\section*{Diffusion of ultrasound in a suspension of glass beads}

\subsection*{Problem}

I model glass beads in water as rigid spheres in an unbounded, inviscid, lossless fluid. The sound speed $c=1500$~m/s and the ratio of bead density to fluid density $\rho_b/\rho=2.5$ are assumed parameters, so all results belong to this model. Each bead oscillates freely in the wave about a fixed mean position, and these positions are uniformly distributed and uncorrelated. The radius is $a=0.25$~mm, the volume fraction is $\phi=0.02$, and the frequency is $\omega/2\pi=1$~MHz. I want to find:

\begin{enumerate}
\item the cross section $\sigma$ and mean scattering cosine $g$ of one bead;
\item the Ward identity and the mean free path $\ell$;
\item the transport equation, the current vertex and the diffusion constant $D$;
\item the decay time of a sinusoidal modulation of the acoustic energy density with period $\Lambda=5$~m.
\end{enumerate}

\subsection*{Conventions and premises}

The pressure is $\psi\,e^{-i\omega t}$, with $(\nabla^2+k^2)\psi=0$ in the fluid. The wave number and the number density of beads are
\begin{equation}
k=\frac{\omega}{c}=4.19\ \mathrm{mm^{-1}},\qquad
n=\frac{3\phi}{4\pi a^3}=0.306\ \mathrm{mm^{-3}}.
\end{equation}
I write $\int_{\mathbf p}=\int d^3p/(2\pi)^3$, $\mathbf s=\mathbf p/p$, and $d\mathbf s$ for the element of solid angle. The Green functions averaged over bead positions are
\begin{equation}
G^{R}(\mathbf p)=\frac{1}{k^2-p^2-\Sigma^{R}(\mathbf p)},\qquad G^A=(G^R)^*,\qquad \Sigma^A=(\Sigma^R)^*.
\end{equation}
The free propagator is then $-e^{ikr}/4\pi r$, so on the shell $p=k$ the $t$ matrix of one bead is $t=-4\pi f$, where $f$ is the scattering amplitude.

I work to lowest order in $n$, with the premise $|\Sigma^R|\ll k^2$, which includes $k\ell\gg1$. The intensity varies as $e^{i\mathbf q\cdot\mathbf r-i\Omega t}$, with $q\lesssim1/\ell$ and $|\Omega|\lesssim c/\ell$, so $q$ and $\Omega$ count as first order in $n$.

\subsection*{1. One bead}

Outside the bead, partial wave $m$ is $\psi_m(r)P_m(\cos\theta)$, with $\psi_m\propto j_m(kr)\cos\eta_m-y_m(kr)\sin\eta_m$. Here $j_m$ and $y_m$ are spherical Bessel functions and $\eta_m$ is the phase shift. A rigid translation has a normal velocity proportional to $\cos\theta$, so $\psi_m'(a)=0$ for $m\ne1$.

For $m=1$ the pressure exerts a force $-4\pi a^2\psi_1(a)/3$, which gives the bead an acceleration $-\psi_1(a)/\rho_b a$. Matching its normal component to the radial acceleration of the fluid, $-\psi_1'(a)\cos\theta/\rho$, I get $a\psi_1'(a)=(\rho/\rho_b)\psi_1(a)$. With $x=ka=1.05$,
\begin{equation}
\tan\eta_m=\frac{xj_m'(x)-b_mj_m(x)}{xy_m'(x)-b_my_m(x)},\qquad
b_1=\frac{\rho}{\rho_b},\qquad b_{m\ne1}=0 .
\end{equation}
I truncate all sums at $m=4$. In milliradians the phase shifts $\eta_0,\dots,\eta_4$ are $-239$, $45.2$, $15.1$, $0.563$ and $0.0108$. They fix the amplitude
\begin{equation}\label{eq:f}
f(\theta)=\frac1k\sum_m(2m+1)e^{i\eta_m}\sin\eta_m\,P_m(\cos\theta).
\end{equation}
Orthogonality of the Legendre polynomials gives
\begin{equation}\label{eq:sigma}
\sigma=\int|f|^2d\mathbf s=\frac{4\pi}{k^2}\sum_m(2m+1)\sin^2\eta_m=0.0453\ \mathrm{mm^2}.
\end{equation}
I define the normalized phase function $w=|f|^2/\sigma$ and $g=\langle\cos\theta\rangle=\int w\cos\theta\,d\mathbf s$. Using $\int_{-1}^1\mu P_mP_{m+1}\,d\mu=2(m+1)/[(2m+1)(2m+3)]$, I find
\begin{equation}
g=\frac{8\pi}{k^2\sigma}\sum_m(m+1)\sin\eta_m\sin\eta_{m+1}\cos(\eta_m-\eta_{m+1})=-0.281.
\end{equation}
The negative sign comes from the first term, in which $\eta_0$ and $\eta_1$ have opposite signs.

\subsection*{2. Ward identity}

Let $\Phi_{\mathbf p}(\mathbf q,\Omega)$ be the averaged product $\psi_+\psi_-^*$, where $\pm$ denotes wave vector $\mathbf p\pm\mathbf q/2$ and frequency $\omega\pm\Omega/2$. With an isotropic source $S$ and the irreducible vertex $U$, it obeys the Bethe--Salpeter equation
\begin{equation}
\Phi_{\mathbf p}=G^R_+G^A_-\Big[S+\int_{\mathbf p'}U(\mathbf p,\mathbf p')\,\Phi_{\mathbf p'}\Big].
\end{equation}
I set $\Delta G=G^R_+-G^A_-$ and $\Delta\Sigma=\Sigma^R_+-\Sigma^A_-$. Since $G^R_+G^A_-=\Delta G/(1/G^A_--1/G^R_+)$, the equation becomes
\begin{equation}\label{eq:kin}
\Big[-\frac{2\omega\Omega}{c^2}+2\mathbf p\cdot\mathbf q+\Delta\Sigma_{\mathbf p}\Big]\Phi_{\mathbf p}
=\Delta G_{\mathbf p}\Big[S+\int_{\mathbf p'}U(\mathbf p,\mathbf p')\,\Phi_{\mathbf p'}\Big].
\end{equation}
At $\Omega=0$ I integrate over $\mathbf p$ and exchange the two momenta in the double integral:
\begin{equation}
2\mathbf q\cdot\!\int_{\mathbf p}\mathbf p\,\Phi_{\mathbf p}
=S\!\int_{\mathbf p}\Delta G_{\mathbf p}
+\int_{\mathbf p}\Phi_{\mathbf p}\Big[\int_{\mathbf p'}\Delta G_{\mathbf p'}U(\mathbf p',\mathbf p)-\Delta\Sigma_{\mathbf p}\Big].
\end{equation}
Up to a common factor, the left side is the divergence of the energy flux and the first term on the right is the injected power. The last term is a gain or loss in the medium, and flux conservation requires it to vanish for any $\Phi$ as $q\to0$. Reciprocity makes $U$ symmetric, so at $q=0$, $\Omega=0$ I obtain the Ward identity
\begin{equation}\label{eq:ward}
\Sigma^R(\mathbf p)-\Sigma^A(\mathbf p)=\int_{\mathbf p'}U(\mathbf p,\mathbf p')\,\big[G^R(\mathbf p')-G^A(\mathbf p')\big].
\end{equation}

To first order in $n$, single beads determine both kernels:
\begin{equation}
\Sigma^R=nt(\mathbf p,\mathbf p)=-4\pi nf(0),\qquad U=n|t|^2=16\pi^2n|f|^2 .
\end{equation}
Iterating this $U$ generates the ladder diagrams. At the same order $\Delta G=-2\pi i\,\delta(k^2-p^2)$, and for any function $F$ of direction
\begin{equation}\label{eq:shell}
\int_{\mathbf p}\delta(k^2-p^2)F(\mathbf s)=\frac{k}{16\pi^3}\int F\,d\mathbf s .
\end{equation}
The left side of \eqref{eq:ward} is now $-8\pi in\,\mathrm{Im}f(0)$ and the right side is $-2ikn\sigma$. They are equal if $\sigma=(4\pi/k)\,\mathrm{Im}f(0)$, the optical theorem, which \eqref{eq:f} and \eqref{eq:sigma} satisfy.

I define $\ell$ by $\Delta\Sigma=-2ik/\ell$, so that the pole of $G^R$ has $\mathrm{Im}\,p=1/2\ell$ and the coherent intensity decays over the length $\ell$. Then
\begin{equation}
\ell=\frac1{n\sigma}=\big[(0.306\ \mathrm{mm^{-3}})(0.0453\ \mathrm{mm^2})\big]^{-1}=72.3\ \mathrm{mm}.
\end{equation}
The premises are met: $k\ell=303$, and $|\Sigma^R|$ is 0.339\,\% of $k^2$.

\subsection*{3. Ladder sum and transport}

The dependence of $\Sigma$ and $U$ on $q$ and $\Omega$ enters \eqref{eq:kin} at second order in $n$, so I drop it. The factor $\Delta G$ confines $\Phi$ to the shell, and I write $\Phi_{\mathbf p}=2\pi\delta(k^2-p^2)I(\mathbf s)$. With \eqref{eq:shell},
\begin{equation}
\Big[-\frac{2k\Omega}{c}+2k\,\mathbf s\cdot\mathbf q-\frac{2ik}{\ell}\Big]I(\mathbf s)
=-i\Big[S+2kn\int|f|^2I(\mathbf s')\,d\mathbf s'\Big].
\end{equation}
I multiply by $ic/2k$ and choose $S=2k/c$, which normalizes the source to a unit pulse at the origin:
\begin{equation}\label{eq:rte}
\Big[-i\Omega+ic\,\mathbf s\cdot\mathbf q+\frac c\ell\Big]I(\mathbf s)
=1+\frac c\ell\int w(\mathbf s\cdot\mathbf s')\,I(\mathbf s')\,d\mathbf s' .
\end{equation}
This is the Boltzmann, or radiative transfer, equation, with $-i\Omega\to\partial_t$ and $i\mathbf q\to\nabla$. The Ward identity makes the same rate $c/\ell$ appear in its loss and gain terms.

At $q=0$, $\Omega=0$ the product $G^RG^A=\Delta G/\Delta\Sigma$ equals $(\pi\ell/k)\,\delta(k^2-p^2)$, so one rung $\int_{\mathbf p'}UG^RG^A$ acts as $\int d\mathbf s'\,w$. It leaves a constant unchanged. Axial symmetry about $\mathbf s$ gives $\int w\,\mathbf s'\,d\mathbf s'=g\,\mathbf s$, so each rung multiplies the current vertex $\mathbf s$ by $g$. The ladder sums to
\begin{equation}
\boldsymbol\Gamma(\mathbf s)=(1+g+g^2+\cdots)\,\mathbf s=\frac{\mathbf s}{1-g}=0.781\,\mathbf s .
\end{equation}

To find the pole I define the energy density $E=\int I\,d\mathbf s/4\pi$ and the flux $\mathbf J=c\int\mathbf sI\,d\mathbf s/4\pi$. The zeroth and first angular moments of \eqref{eq:rte} are
\begin{equation}
-i\Omega E+i\mathbf q\cdot\mathbf J=1,
\end{equation}
\begin{equation}\label{eq:first}
\Big[-i\Omega+\frac{c(1-g)}{\ell}\Big]\mathbf J=-ic^2\int\mathbf s\,(\mathbf s\cdot\mathbf q)\,I\,\frac{d\mathbf s}{4\pi}.
\end{equation}
I now add the premises $q\ell\ll1$ and $|\Omega|\ell/c\ll1$. Each Legendre component of $I$ with $m\ge1$ relaxes at a rate of order $c/\ell$ and is fed from component $m-1$ by the term $ic\,\mathbf s\cdot\mathbf q$, so it is of order $(q\ell)^mE$. To leading order the integral in \eqref{eq:first} is therefore $\mathbf qE/3$, and $\mathbf J=-iD\mathbf qE$. The zeroth moment then gives the diffusion pole
\begin{equation}\label{eq:pole}
E(\mathbf q,\Omega)=\frac{1}{-i\Omega+Dq^2},\qquad D=\frac{c\ell^*}{3},\qquad \ell^*=\frac{\ell}{1-g}.
\end{equation}
The transport mean free path is $\ell^*=56.5$~mm, and
\begin{equation}
D=\tfrac13\,(1500\ \mathrm{m/s})(0.0565\ \mathrm m)=28.2\ \mathrm{m^2/s}.
\end{equation}
Because $g<0$, this is smaller than the value $c\ell/3=36.2\ \mathrm{m^2/s}$ that the bare current vertex gives.

I compare $D=c\ell^*/3$ with the bare value $c\ell/3$ as functions of frequency, holding $a=0.25$~mm, $\phi=0.02$, $c$ and $\rho_b/\rho$ fixed. Both fall as the frequency rises and the beads scatter more strongly. Their ratio is $1/(1-g)$, so $D$ lies below the bare value at low frequencies, where backward scattering dominates, and above it once $g$ has changed sign.

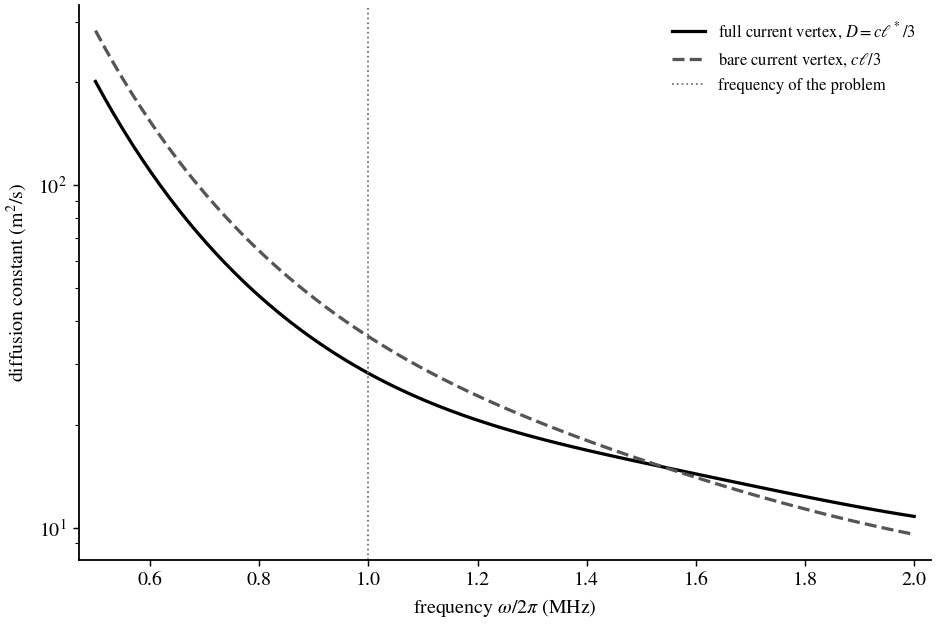

\subsection*{4. Decay of the modulation}

The pole of \eqref{eq:pole} lies at $\Omega=-iDq^2$, so the modulation decays as $e^{-t/\tau}$ with $\tau=1/Dq^2$. For $q=2\pi/\Lambda=1.26\ \mathrm{m^{-1}}$,
\begin{equation}
\tau=\big[(28.2\ \mathrm{m^2/s})(1.26\ \mathrm{m^{-1}})^2\big]^{-1}=22.4\ \mathrm{ms}.
\end{equation}
This mode meets both diffusion premises, since $q\ell=0.0909$ and $\tau$ is $465$ times the mean free time $\ell/c$.